\section*{Conductivity from several trial functions: problems with solutions}

\textbf{Conventions.} The electron charge is $-e$ with $e>0$. A weak, uniform, steady field $E$ points along $z$, and $\sigma=j/E$ is taken to first order in $E$. All functions are real.

\subsection*{Problem 1. The linear equation and its quadratic form}

Electrons occupy states $k$ (spin included) in a volume $V$, with energy $\varepsilon_k$ and velocity component $v_k$ along $z$. Scattering is elastic, with rates $W_{kk'}=W_{k'k}\ge 0$ that connect states of equal energy. With the Fermi function $f_0$, write
\begin{equation}
f_k=f_0(\varepsilon_k)+E\left(-\frac{\partial f_0}{\partial\varepsilon}\right)_{k}\Phi_k .
\end{equation}
Find the equation for $\Phi$, express $\sigma$ by $\Phi$, and show that the collision operator is symmetric and non-negative.

\textbf{Solution.} The net rate out of $k$ towards $k'$ is $W_{kk'}[f_k(1-f_{k'})-f_{k'}(1-f_k)]=W_{kk'}(f_k-f_{k'})$. The field changes the wave vector at the rate $-eE/\hbar$, so the steady Boltzmann equation to first order in $E$ reads
\begin{equation}
-eE\,v_k\frac{\partial f_0}{\partial\varepsilon}=-\sum_{k'}W_{kk'}(f_k-f_{k'}).
\end{equation}
States joined by $W$ have equal energy, hence equal $f_0$ and equal $-\partial f_0/\partial\varepsilon$. The equilibrium part cancels on the right, and the common factor drops out:
\begin{equation}
P\Phi=X,\qquad (P\Phi)_k=\sum_{k'}W_{kk'}(\Phi_k-\Phi_{k'}),\qquad X_k=-e v_k .
\label{eq:lin}
\end{equation}
Define the inner product
\begin{equation}
\langle A,B\rangle=\frac1V\sum_k\left(-\frac{\partial f_0}{\partial\varepsilon}\right)_{k}A_kB_k .
\end{equation}
The equilibrium distribution carries no current, so $j=V^{-1}\sum_k(-ev_k)f_k=E\langle X,\Phi\rangle$ and
\begin{equation}
\sigma=\langle X,\Phi\rangle=\langle\Phi,P\Phi\rangle .
\label{eq:sig}
\end{equation}
Write $\langle A,PB\rangle$ as a double sum, exchange the labels $k$ and $k'$, and take half the sum of both forms:
\begin{equation}
\langle A,PB\rangle=\frac1{2V}\sum_{kk'}\left(-\frac{\partial f_0}{\partial\varepsilon}\right)_{k}W_{kk'}(A_k-A_{k'})(B_k-B_{k'}).
\label{eq:form}
\end{equation}
This is symmetric in $A$ and $B$, and for $A=B$ no term is negative.

\textbf{Premise for Problems 2 to 4.} A linear space $H$ contains the solution $\Phi\neq0$ and every trial function, and $\langle\Psi,P\Psi\rangle>0$ for each non-zero $\Psi$ in $H$.

\subsection*{Problem 2. One trial function: the error is quadratic}

For a non-zero trial function $\Psi$ in $H$, consider
\begin{equation}
F[\Psi]=2\langle\Psi,X\rangle-\langle\Psi,P\Psi\rangle .
\end{equation}
(a) Relate $F$ to $\sigma$. (b) Find the best multiple of $\Psi$, the resulting estimate of $\sigma$, and its error. (c) Show that the error is of second order when $\Psi=\Phi+\epsilon\chi$, with $\chi$ fixed in $H$ and $\epsilon\to0$.

\textbf{Solution.} (a) Replace $X$ by $P\Phi$ and complete the square, using the symmetry of $P$:
\begin{equation}
F[\Psi]=\sigma-\langle\Psi-\Phi,P(\Psi-\Phi)\rangle .
\label{eq:square}
\end{equation}
Thus $F[\Psi]\le\sigma$, with equality for $\Psi=\Phi$ and for no other function in $H$.

(b) For a multiple $\lambda\Psi$ the functional is $F[\lambda\Psi]=2\lambda\langle\Psi,X\rangle-\lambda^2\langle\Psi,P\Psi\rangle$. This downward parabola in $\lambda$ has its maximum at
\begin{equation}
\lambda=\frac{\langle\Psi,X\rangle}{\langle\Psi,P\Psi\rangle},\qquad
S[\Psi]=\frac{\langle\Psi,X\rangle^2}{\langle\Psi,P\Psi\rangle}.
\label{eq:S}
\end{equation}
The function $\tilde\Psi=\lambda\Psi$ is called optimally normalised. It obeys $\langle\tilde\Psi,P\tilde\Psi\rangle=\langle\tilde\Psi,X\rangle=S[\Psi]$. With $\delta\Phi=\tilde\Psi-\Phi$, equation \eqref{eq:square} gives
\begin{equation}
\sigma-S[\Psi]=\langle\delta\Phi,P\,\delta\Phi\rangle\ge0 .
\label{eq:err}
\end{equation}
The estimate is a lower bound, and its error is the quadratic form of the error in the distribution.

(c) Put $\beta=\langle\chi,X\rangle$ and $\gamma=\langle\chi,P\chi\rangle$. Then $\langle\Psi,X\rangle=\sigma+\epsilon\beta$ and $\langle\Psi,P\Psi\rangle=\sigma+2\epsilon\beta+\epsilon^2\gamma$, so
\begin{equation}
\sigma-S[\Psi]=\epsilon^2\,\frac{\sigma\gamma-\beta^2}{\sigma+2\epsilon\beta+\epsilon^2\gamma}.
\end{equation}
The terms of order $\epsilon$ in the numerator have cancelled. The denominator tends to $\sigma>0$, so the error is of order $\epsilon^2$.

\subsection*{Problem 3. Several trial functions and the determinant formula}

Let $\phi_1,\dots,\phi_n$ be linearly independent functions in $H$, and let $\mathsf P$ and $\mathsf X$ have the elements
\begin{equation}
\mathsf P_{ij}=\langle\phi_i,P\phi_j\rangle,\qquad \mathsf X_i=\langle\phi_i,X\rangle .
\end{equation}
Find the largest value $\sigma_n$ of $F$ on their span, and write it as a ratio of determinants.

\textbf{Solution.} For $\Psi=\sum_i a_i\phi_i$,
\begin{equation}
F=2\mathsf a^{T}\mathsf X-\mathsf a^{T}\mathsf P\mathsf a .
\end{equation}
Linear independence and the premise make $\mathsf P$ positive definite. It is therefore invertible, and $F$ has a single maximum where its gradient vanishes, at $\mathsf P\mathsf a=\mathsf X$. Inserting $\mathsf a=\mathsf P^{-1}\mathsf X$ gives
\begin{equation}
\sigma_n=\mathsf X^{T}\mathsf P^{-1}\mathsf X=\sum_{ij}\mathsf X_i(\mathsf P^{-1})_{ij}\mathsf X_j .
\label{eq:sn}
\end{equation}
The maximising function $\Phi_n$ satisfies $\langle\Phi_n,P\Phi_n\rangle=\mathsf a^{T}\mathsf P\mathsf a=\mathsf a^{T}\mathsf X=\langle\Phi_n,X\rangle$. It is thus optimally normalised, and \eqref{eq:err} applies to it. Since $\Phi_n$ maximises $F$, equation \eqref{eq:square} yields
\begin{equation}
\sigma-\sigma_n=\langle\Phi_n-\Phi,P(\Phi_n-\Phi)\rangle=\min_{\Psi}\,\langle\Psi-\Phi,P(\Psi-\Phi)\rangle ,
\label{eq:min}
\end{equation}
where $\Psi$ runs over the span.

For the determinants, border $\mathsf P$ with $\mathsf X$ and a zero. Subtract from the first row the combination $\mathsf X^{T}\mathsf P^{-1}$ of the lower rows, which leaves the determinant unchanged:
\begin{equation}
\begin{vmatrix}0&\mathsf X^{T}\\ \mathsf X&\mathsf P\end{vmatrix}
=\begin{vmatrix}-\mathsf X^{T}\mathsf P^{-1}\mathsf X&0\\ \mathsf X&\mathsf P\end{vmatrix}
=-\sigma_n\det\mathsf P .
\end{equation}
Hence
\begin{equation}
\sigma_n=-\frac{1}{\det\mathsf P}\begin{vmatrix}0&\mathsf X^{T}\\ \mathsf X&\mathsf P\end{vmatrix}.
\label{eq:det}
\end{equation}

\subsection*{Problem 4. Monotone convergence}

One more independent function $\phi_{n+1}$ is added. Find $\sigma_{n+1}-\sigma_n$, and give a condition under which $\sigma_n\to\sigma$.

\textbf{Solution.} Let $\mathsf b_i=\langle\phi_i,P\phi_{n+1}\rangle$ for $i\le n$, $d=\langle\phi_{n+1},P\phi_{n+1}\rangle$ and $\xi=\langle\phi_{n+1},X\rangle$. Replace the new function by
\begin{equation}
\chi=\phi_{n+1}-\sum_{i\le n}(\mathsf P^{-1}\mathsf b)_i\,\phi_i .
\end{equation}
The span is the same, so the maximum of $F$ is the same. For $i\le n$ one has $\langle\phi_i,P\chi\rangle=\mathsf b_i-(\mathsf P\mathsf P^{-1}\mathsf b)_i=0$. The enlarged matrix is then block diagonal, and $\chi$ contributes a separate term $\langle\chi,X\rangle^2/\langle\chi,P\chi\rangle$ to \eqref{eq:sn}:
\begin{equation}
\sigma_{n+1}-\sigma_n=\frac{(\xi-\mathsf b^{T}\mathsf P^{-1}\mathsf X)^2}{d-\mathsf b^{T}\mathsf P^{-1}\mathsf b}\ge0 .
\label{eq:inc}
\end{equation}
The denominator is $\langle\chi,P\chi\rangle$, which is positive because $\chi\ne0$. The sequence does not decrease, and it is bounded above by $\sigma$, so it converges. By \eqref{eq:min} its limit is $\sigma$ if the growing spans contain functions $\Psi$ for which $\langle\Psi-\Phi,P(\Psi-\Phi)\rangle$ becomes arbitrarily small.

\subsection*{Problem 5. A two-sheet model of an aluminium line: direct solution}

An aluminium wiring line is represented by a model whose Fermi surface has two spherical sheets, $s=1,2$. All parameters of the model are assumed. Sheet $s$ holds a fraction $p_s$ of the density of states $N$ at the Fermi energy (both spins). A state in the direction $\mathbf u$ from the centre of its sheet has velocity $r_sv_0\mathbf u$. Sheet 1 is hole-like, $r_1<0$, and sheet 2 is electron-like, $r_2>0$. Let $\mu=u_z$, and replace $-\partial f_0/\partial\varepsilon$ by a delta function at the Fermi energy. The collision operator is
\begin{equation}
(P\Phi)_s(\mu)=\frac1{\tau_0}\sum_{s'}\frac{p_{s'}}2\int_{-1}^{1}\!d\mu'\,w_{ss'}(\mu,\mu')\,[\Phi_s(\mu)-\Phi_{s'}(\mu')],
\end{equation}
\begin{equation}
w_{ss'}=\alpha_{ss'}\,[g(\mu)g(\mu')+b\mu\mu'],\qquad g(\mu)=1+a\mu^2,
\end{equation}
with $\alpha_{ss'}=\alpha_{s's}>0$ and $0<b<4a$. Verify the premise of Problem 2 for continuous odd functions of $\mu$, and find $\sigma$.

\textbf{Solution.} From $(1-\sqrt a|\mu|)^2\ge0$ follows $g(\mu)\ge2\sqrt a\,|\mu|$, hence $g(\mu)g(\mu')\ge4a|\mu\mu'|$. With $b<4a$ and $g\ge1$ this gives $w_{ss'}>0$ everywhere. By \eqref{eq:form} the quadratic form vanishes only if $\Psi$ has one constant value on both sheets. An odd function with this property is zero, so the form is positive definite on the odd functions.

Write $\Phi=-ev_0\tau_0\varphi$. For odd $\varphi$, the integrals of $g\varphi_{s'}$ and of $\mu'$ alone vanish. Equation \eqref{eq:lin} becomes
\begin{equation}
G_s\,g(\mu)\varphi_s(\mu)-b\mu\sum_{s'}\alpha_{ss'}p_{s'}m_{s'}=r_s\mu,
\label{eq:model}
\end{equation}
\begin{equation}
G_s=\left(1+\frac a3\right)\sum_{s'}\alpha_{ss'}p_{s'},\qquad m_s=\int_0^1\mu\varphi_s\,d\mu .
\end{equation}
The sum over $m_{s'}$ describes scattering into the state. The solution has the form $\varphi_s=\eta_s\mu/[G_sg(\mu)]$ with constants $\eta_s$, and therefore
\begin{equation}
m_s=\frac{\kappa\eta_s}{G_s},\qquad
\kappa=\int_0^1\frac{\mu^2\,d\mu}{1+a\mu^2}=\frac1a\left(1-\frac{\arctan\sqrt a}{\sqrt a}\right).
\end{equation}
With $t_{ss'}=b\,\alpha_{ss'}p_{s'}\kappa/G_{s'}$, equation \eqref{eq:model} reduces to $\eta_s-\sum_{s'}t_{ss'}\eta_{s'}=r_s$, and
\begin{equation}
\eta_1=\frac{(1-t_{22})r_1+t_{12}r_2}{D},\qquad
\eta_2=\frac{(1-t_{11})r_2+t_{21}r_1}{D},
\end{equation}
where $D=(1-t_{11})(1-t_{22})-t_{12}t_{21}$. Equation \eqref{eq:sig} then gives
\begin{equation}
\sigma=\sigma_0\,\kappa\sum_s\frac{p_sr_s\eta_s}{G_s},\qquad \sigma_0=e^2Nv_0^2\tau_0 .
\label{eq:exact}
\end{equation}

\subsection*{Problem 6. The same line from trial functions}

Use the assumed values $N=20\ \mathrm{eV^{-1}\,nm^{-3}}$, $v_0=1\ \mathrm{nm/fs}$, $\tau_0=50\ \mathrm{fs}$, $p_1=0.7$, $p_2=0.3$, $r_1=-1.2$, $r_2=0.8$, $\alpha_{11}=1$, $\alpha_{12}=0.5$, $\alpha_{22}=4$, $a=4$ and $b=8$. Compute $\sigma_n$ for these trial spaces: $n=1$, a common displacement of both sheets in wave vector; $n=2$, independent displacements; $n=4$, also $\mu^3$ on each sheet; $n=6$, also $\mu^5$ on each sheet. Compare with \eqref{eq:exact}.

\textbf{Solution.} A displacement $\delta k$ along $z$ changes $f_0$ by $(-\partial f_0/\partial\varepsilon)\hbar v_k\,\delta k$. A common displacement is therefore the trial function $r_s\mu$, and independent displacements are spanned by $\mu$ on one sheet and zero on the other. The four spaces are nested.

Let the function labelled $(q,s)$ be $\mu^{2q+1}$ on sheet $s$ and zero on the other sheet, with $q=0,1,2$. In units in which $\sigma_0=1$, equation \eqref{eq:model} gives the elements
\begin{equation}
\mathsf P_{qs,q's'}=\delta_{ss'}p_sG_s\left[\frac1{2q+2q'+3}+\frac a{2q+2q'+5}\right]-\frac{b\,\alpha_{ss'}p_sp_{s'}}{(2q+3)(2q'+3)},
\end{equation}
\begin{equation}
\mathsf X_{qs}=\frac{p_sr_s}{2q+3}.
\end{equation}
For $n=2$ the determinant formula \eqref{eq:det} reads
\begin{equation}
\frac{\sigma_2}{\sigma_0}=-\frac{\begin{vmatrix}0&-0.2800&0.08000\\ -0.2800&1.138&-0.09333\\ 0.08000&-0.09333&0.9097\end{vmatrix}}{\begin{vmatrix}1.138&-0.09333\\-0.09333&0.9097\end{vmatrix}}=0.07251.
\end{equation}
For $n=1$ the ratio \eqref{eq:S} is used with the coefficients $(r_1,r_2)$, and for $n=4$ and $n=6$ equation \eqref{eq:sn}. The scale is $\sigma_0=160\ \mathrm{S/\mu m}$. The last column gives the relative error of the distribution in the norm set by $P$. By \eqref{eq:err} and \eqref{eq:sig} it is the square root of the relative deficit:
\begin{equation}
\sqrt{\frac{\langle\delta\Phi,P\,\delta\Phi\rangle}{\langle\Phi,P\Phi\rangle}}=\sqrt{\frac{\sigma-\sigma_n}{\sigma}} .
\end{equation}

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\sigma_n$ (S/$\mu$m) & deficit (\%) & distribution error (\%)\\
\hline
1 & 10.68 & 22.91 & 47.9\\
2 & 11.62 & 16.16 & 40.2\\
4 & 13.52 & 2.41 & 15.5\\
6 & 13.81 & 0.35 & 6.0\\
\hline
\end{tabular}
\end{center}

The direct solution \eqref{eq:exact} gives $\sigma=13.86\ \mathrm{S/\mu m}$. The estimates rise towards it from below, as \eqref{eq:inc} requires. The step from $n=1$ to $n=2$ frees the ratio of the two sheet displacements, and the later steps let the distribution on each sheet depart from a displacement.

Against the direct solution $\varphi_1(\mu)$ on the hole-like sheet, the figure sets the maximising functions for $n=2$ and $n=4$, with $a=4$, $b=8$ and the other parameters as assumed above. The direct solution falls steeply from zero, passes through a minimum and turns back, which the straight line of a displacement cannot follow. The cubic term at $n=4$ reproduces the turn, but places the minimum at larger $\mu$.

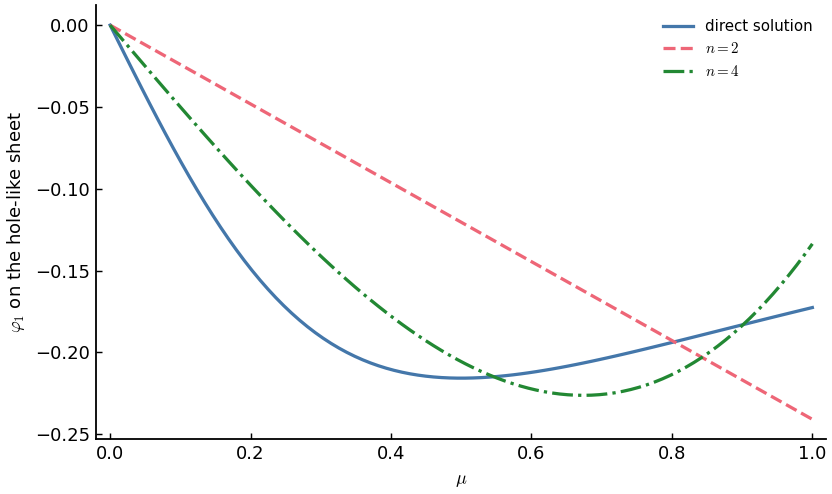

If further odd powers are added on both sheets, $\sigma_n$ converges to $\sigma$. The solution $\varphi_s$ is continuous and odd, so by the Weierstrass theorem odd polynomials approximate it uniformly on $-1\le\mu\le1$. Since $w_{ss'}$ is bounded, the quadratic form of the difference then tends to zero, which is the condition found in Problem 4.